Ladder resistance of a contact feeding stacked nanosheets

A silicide on top of a source region reaches the lower sheets of a nanosheet stack through the semiconductor beside them. The input resistance of this path is derived here for N equal sheets, together with the division of current among the sheets and the gain from adding one more.

1. Premises and conventions

(a) The transistor has N sheets, numbered k = 1 at the top to k = N at the bottom. Every sheet is ohmic, has end-to-end resistance 2R and is mirror-symmetric about its middle. The contact resistance between a sheet and the source or drain region is included in 2R.

(b) On the source side, each sheet end is joined to one node. Adjacent nodes are joined by a resistance r > 0, which represents the source semiconductor between two sheets. There are N − 1 such links.

(c) The silicide is an equipotential. It is connected to node 1 through a resistance Rc and has no other connection to the stack.

(d) The drain side is the mirror image of the source side. The source silicide is held at +V/2 and the drain silicide at −V/2.

(e) The current is steady, and R, r and Rc are positive constants, independent of current and voltage.

Premises (d) and (e) fix the potential in the middle of each sheet. Reflect the network about its midplane and reverse the sign of every potential. The result satisfies the same circuit equations with the same silicide potentials. A connected network of positive resistances with prescribed terminal potentials has one solution, so the reflected and reversed solution is the original one. The potential at the middle of each sheet therefore equals its own negative, and is zero.

The source half can now be treated alone. Let V_k be the potential of node k, and let I be the current entering node 1 from the silicide. Sheet k connects node k to zero potential through R and carries the current I_k = V_k/R. The input resistance of the ladder is defined as

Rin = V_1/I.   (1)

Since V/2 − V_1 = Rc I, the resistance between the two silicides is

V/I = 2(Rc + Rin).   (2)

2. Node equations

Take N ≥ 2 first. At an interior node, 1 < k < N, the currents leaving through the sheet and the two links sum to zero:

V_k/R + (V_k − V_{k−1})/r + (V_k − V_{k+1})/r = 0.

Multiplication by r gives

V_{k+1} + V_{k−1} = (2 + r/R) V_k.   (3)

The end nodes have one link each. Kirchhoff's current law there reads

top:  I = V_1/R + (V_1 − V_2)/r,   (4)
bottom:  V_N/R + (V_N − V_{N−1})/r = 0.   (5)

Both end equations can be brought into the form (3) by defining two auxiliary values, V_0 and V_{N+1}, through (3) at k = 1 and at k = N.

At k = 1, equation (3) gives V_0 − V_1 = (r/R)V_1 + V_1 − V_2. By (4) the right-hand side is rI. Hence

V_0 − V_1 = rI.   (6)

At k = N, equation (3) gives V_{N+1} − V_N = (r/R)V_N + V_N − V_{N−1}. By (5) the right-hand side is zero. Hence

V_{N+1} = V_N.   (7)

The problem is now the single recurrence (3) for k = 1 to N, with the end conditions (6) and (7).

3. Solution of the recurrence

Insert the trial form V_k = z^k with z ≠ 0 into (3) and divide by z^k:

z + 1/z = 2 + r/R.

Write z = e^θ with θ > 0. The left-hand side becomes 2 cosh θ = 2 + 4 sinh²(θ/2), so that

4 sinh²(θ/2) = r/R,  or  θ = 2 arsinh(½ √(r/R)).   (8)

The two roots are e^θ and e^{−θ}. They differ because r > 0, so their powers span all solutions of this second-order recurrence. Equivalent independent combinations, centred half a step below the last node, are

V_k = A cosh[(N + ½ − k)θ] + B sinh[(N + ½ − k)θ].

At k = N the arguments are θ/2, and at k = N + 1 they are −θ/2. The cosh terms are equal there, while the sinh terms have opposite signs. Condition (7) therefore becomes B sinh(θ/2) = 0, which requires B = 0. The node potentials are

V_k = A cosh[(N + ½ − k)θ].   (9)

4. Input resistance

Condition (6) relates A to the current:

rI = A{cosh[(N + ½)θ] − cosh[(N − ½)θ]}.

With the identity cosh(a + b) − cosh(a − b) = 2 sinh a sinh b, where a = Nθ and b = θ/2, this becomes

½ rI = A sinh(Nθ) sinh(θ/2).   (10)

Equation (9) gives V_1 = A cosh[(N − ½)θ]. Division by I from (10) yields

Rin = r cosh[(N − ½)θ] / [2 sinh(θ/2) sinh(Nθ)].

Substituting r = 4R sinh²(θ/2) from (8) gives the result:

Rin = 2R sinh(θ/2) cosh[(N − ½)θ] / sinh(Nθ).   (11)

For N = 1 there is no link, and the circuit gives Rin = R directly. Equation (11) gives the same value, since 2 sinh(θ/2) cosh(θ/2) = sinh θ. It therefore holds for every whole number N ≥ 1.

The identity 2 sinh(θ/2) cosh[(N − ½)θ] = sinh(Nθ) − sinh[(N − 1)θ] turns (11) into a second form:

Rin = R{1 − sinh[(N − 1)θ]/sinh(Nθ)}.   (12)

5. Division of current among the sheets

The fraction of the current carried by sheet k is s_k = I_k/I = V_k/(RI). Equations (9), (10) and (8) give

s_k = 2 sinh(θ/2) cosh[(N + ½ − k)θ] / sinh(Nθ).   (13)

The argument of the cosh is positive and decreases from top to bottom, so each sheet carries less current than the one above it. For k = 1, equation (13) also gives s_1 = Rin/R.

Conservation of current provides a check. Put j = N + 1 − k. The numerator of (13) is then

2 sinh(θ/2) cosh[(j − ½)θ] = sinh(jθ) − sinh[(j − 1)θ].

Summed from j = 1 to N, these differences telescope to sinh(Nθ). The fractions therefore sum to one.

6. Bounds from the dissipated power

The power entering the source half at node 1 is V_1 I = Rin I². It equals the power dissipated in the sheets and links. The links contribute a non-negative amount, so

Rin I² ≥ R Σ I_k² ≥ R I²/N.

The last step is the Cauchy–Schwarz inequality with Σ I_k = I.

An upper bound follows from Thomson's principle: in a network of positive linear resistances with prescribed terminal currents, the actual currents dissipate no more power than any other set obeying Kirchhoff's current law. Take as the comparison set an equal current I/N in every sheet. The link below node k then carries (N − k)I/N. With m = N − k, the power in the links is

r(I²/N²) Σ m² = r I² (N − 1)(2N − 1)/(6N),

where m runs from 1 to N − 1. Adding the sheet power R I²/N and dividing by I² gives

R/N ≤ Rin ≤ R/N + r(N − 1)(2N − 1)/(6N).   (14)

As r tends to zero at fixed R and N, both bounds tend to R/N, the resistance of N sheets in parallel.

7. Gain from additional sheets

Write R_N for the input resistance with N sheets, at fixed R and r. From (12),

R_N − R_{N+1} = R{sinh(Nθ)/sinh[(N + 1)θ] − sinh[(N − 1)θ]/sinh(Nθ)}.

Put the two fractions over a common denominator and use sinh²a − sinh(a − b) sinh(a + b) = sinh²b, with a = Nθ and b = θ:

R_N − R_{N+1} = R sinh²θ / {sinh(Nθ) sinh[(N + 1)θ]}.   (15)

The right-hand side is positive, so every added sheet lowers the input resistance. The ratio of one gain to the preceding gain is

sinh(Nθ)/sinh[(N + 2)θ] = e^{−2θ}(1 − e^{−2Nθ})/(1 − e^{−2(N+2)θ}) < e^{−2θ}.

The gains thus decrease at least as fast as a geometric sequence with ratio e^{−2θ}.

To find the limiting resistance, extract the growing exponentials from (11):

R_N = R(1 − e^{−θ})(1 + e^{−(2N−1)θ})/(1 − e^{−2Nθ}).

As N increases without bound,

R_∞ = R(1 − e^{−θ}).   (16)

Let ε_N = R_N/R_∞ − 1 be the relative excess over this limit. Subtracting one from the quotient and multiplying numerator and denominator by e^{2Nθ} gives

ε_N = (1 + e^θ)/(e^{2Nθ} − 1).   (17)

At Nθ = 1 the excess is (1 + e^θ)/(e² − 1). Because e^θ > 1, it is larger than 0.313. The point Nθ = 1 therefore marks no end to the gain. A stopping criterion needs a stated tolerance δ > 0. The condition ε_N ≤ δ is equivalent to

N ≥ N_δ,  N_δ = ln[1 + (1 + e^θ)/δ]/(2θ).   (18)

8. Vertical transfer length

Let p be the vertical distance between adjacent sheets. For fixed k and N increasing without bound, (9) gives V_k/V_1 → e^{−(k−1)θ}. The potential falls by a factor e over the height

λ = p/θ,   (19)

which is the vertical transfer length of the stack. In terms of λ, the parameter Nθ is the height Np divided by λ.

The continuous limit is θ → 0 with u = Nθ held fixed. In (11), 2 sinh(θ/2)/θ tends to one and cosh(u − θ/2) tends to cosh u. By (8), θ/√(r/R) also tends to one. Consequently

Rin/√(rR) → coth u.   (20)

This is the input resistance of a uniform transmission line with an open far end, measured in units of √(rR).

9. Illustration: five nanosheets fed from a top silicide through a SiGe source

Consider a model stack with N = 5. All material and geometric parameters below are assumed, and the results belong to this model. The half-sheet resistance is R = 2000 Ω and the sheet pitch is p = 20 nm. The source region is SiGe of uniform resistivity ρ = 5 × 10⁻⁴ Ω cm. Its horizontal cross-section measures 30 nm by 20 nm, with area a = 600 nm². The silicide covers this area with contact resistivity ρc = 2 × 10⁻⁹ Ω cm², and Rc is taken as the interface resistance alone.

For vertical current spread uniformly over the cross-section,

r = ρp/a = 167 Ω,
Rc = ρc/a = 333 Ω.

Equation (8) then gives θ = 0.288, hence Nθ = 1.44 and λ = 69.5 nm. From (11),

Rin = 570 Ω.

The bounds (14) are 400 Ω and 600 Ω, and the result lies between them. By (2), the resistance between the two silicides is 1810 Ω.

The second column below lists the current fractions from (13) in the five-sheet stack. The third lists the input resistance (12) of a separate stack containing k sheets in total.

k | s_k for N = 5 | R_k in Ω
1 | 0.285 | 2000
2 | 0.225 | 1040
3 | 0.184 | 753
4 | 0.159 | 630
5 | 0.147 | 570

The top sheet carries 1.94 times the current of the bottom sheet.

The limit (16) is R_∞ = 500 Ω, and (17) gives a relative excess of 0.139 for five sheets. By (15), a sixth sheet would lower the input resistance by 31.5 Ω, to 538 Ω. For a chosen tolerance δ = 0.1, equation (18) gives N_δ = 5.55. Five sheets miss this tolerance although Nθ exceeds one, and six sheets meet it.

Stacks of 2, 3, 5 and 10 sheets are compared with the limit R_∞ by plotting their input resistance against the source resistivity ρ, with R = 2000 Ω, p = 20 nm and a = 600 nm² held fixed. At low ρ the curves separate towards their parallel values R/N, so added sheets lower the resistance markedly. At high ρ they merge with the limit and approach R, because the top sheet then carries nearly all the current.

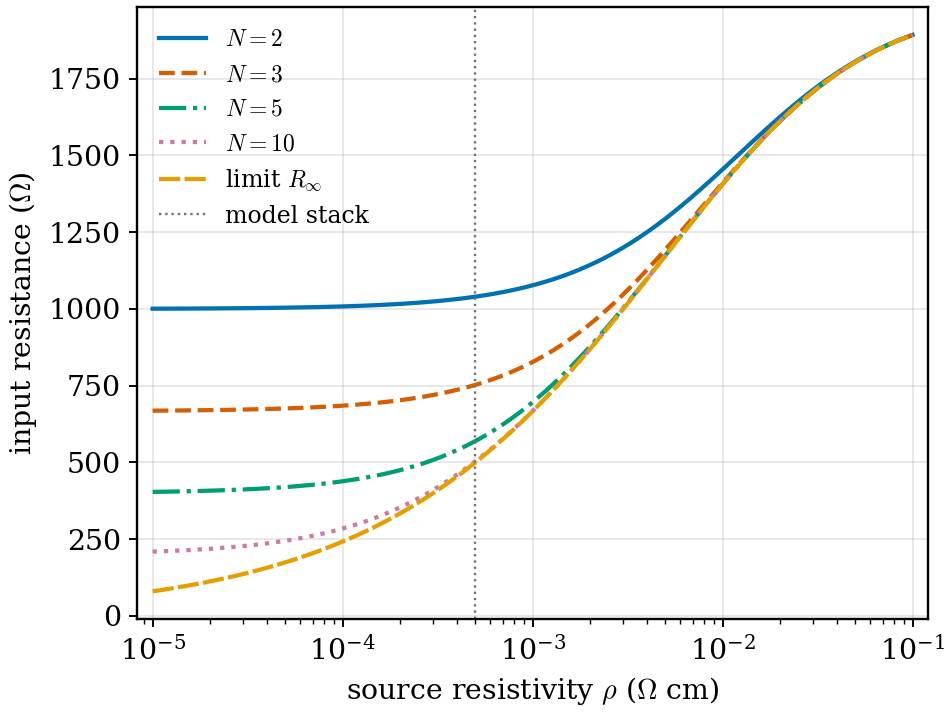

